# The gap equation beside the Weiss magnet

In the Weiss theory of a spin-½ magnet, the magnetization $m$ obeys $m=\tanh(Jm/kT)$, with $J$ the exchange field strength. Dividing by $m$ removes the trivial solution and leaves $\tanh(Jm/kT)/m=1$. The mean-field gap equation has the same form. Here it is evaluated for electrons with contact attraction $g$ on a uniform model ring of length $L$. The excitation energy is $E=\sqrt{\xi^2+\Delta^2}$, where $\xi$ is the one-electron energy from the chemical potential, including a Hartree field $W$ held fixed.

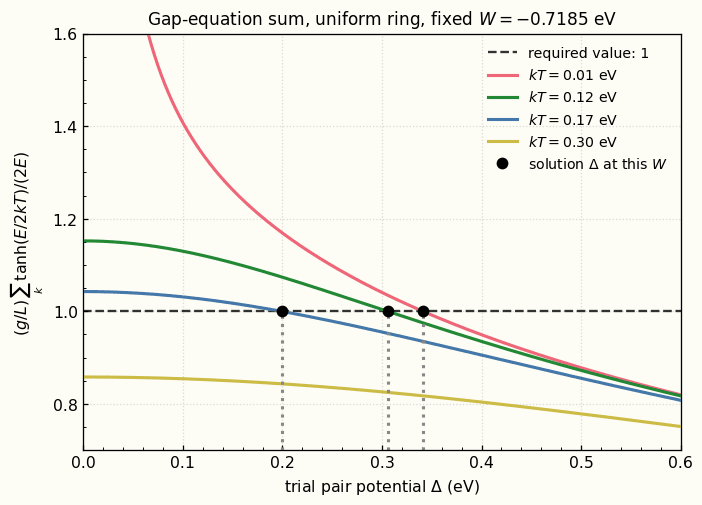

**Yellow: no order.** The curve starts below the dashed line and only falls. As in the magnet, the left edge decides: an intercept below 1 leaves only the normal state.

**Blue: order appears.** The intercept now exceeds 1, so the falling curve must cross the line once. The mean-field critical temperature therefore lies between those of blue and yellow.

**Green to red: saturation.** The temperature drops twelvefold, yet the dot moves only slightly. Once $\Delta\gg kT$, every $\tanh$ is close to 1. The magnet saturates too, but at $m=1$, fixed by the spin; here the limit depends on $g$ and the band.

**Green against yellow: the difference.** The magnet's intercept is $J/kT$, so between these two temperatures it would shrink by a factor of 2.5. Read the two intercepts at the left edge and divide: the ratio is only about 1.3. At $\Delta=0$, states with $|\xi|\gg kT$ each contribute nearly $1/(2|\xi|)$, whatever the temperature. Only those near the chemical potential respond strongly.

This changes what the coupling does. The sum is proportional to $g$, so rescaling $g$ can bring either intercept to exactly 1. Moving the critical point from green's temperature to yellow's thus takes about 30% more attraction at this $W$. The magnet would need 150% more exchange. The criterion carries over, but the pairing temperature is far more sensitive to its coupling.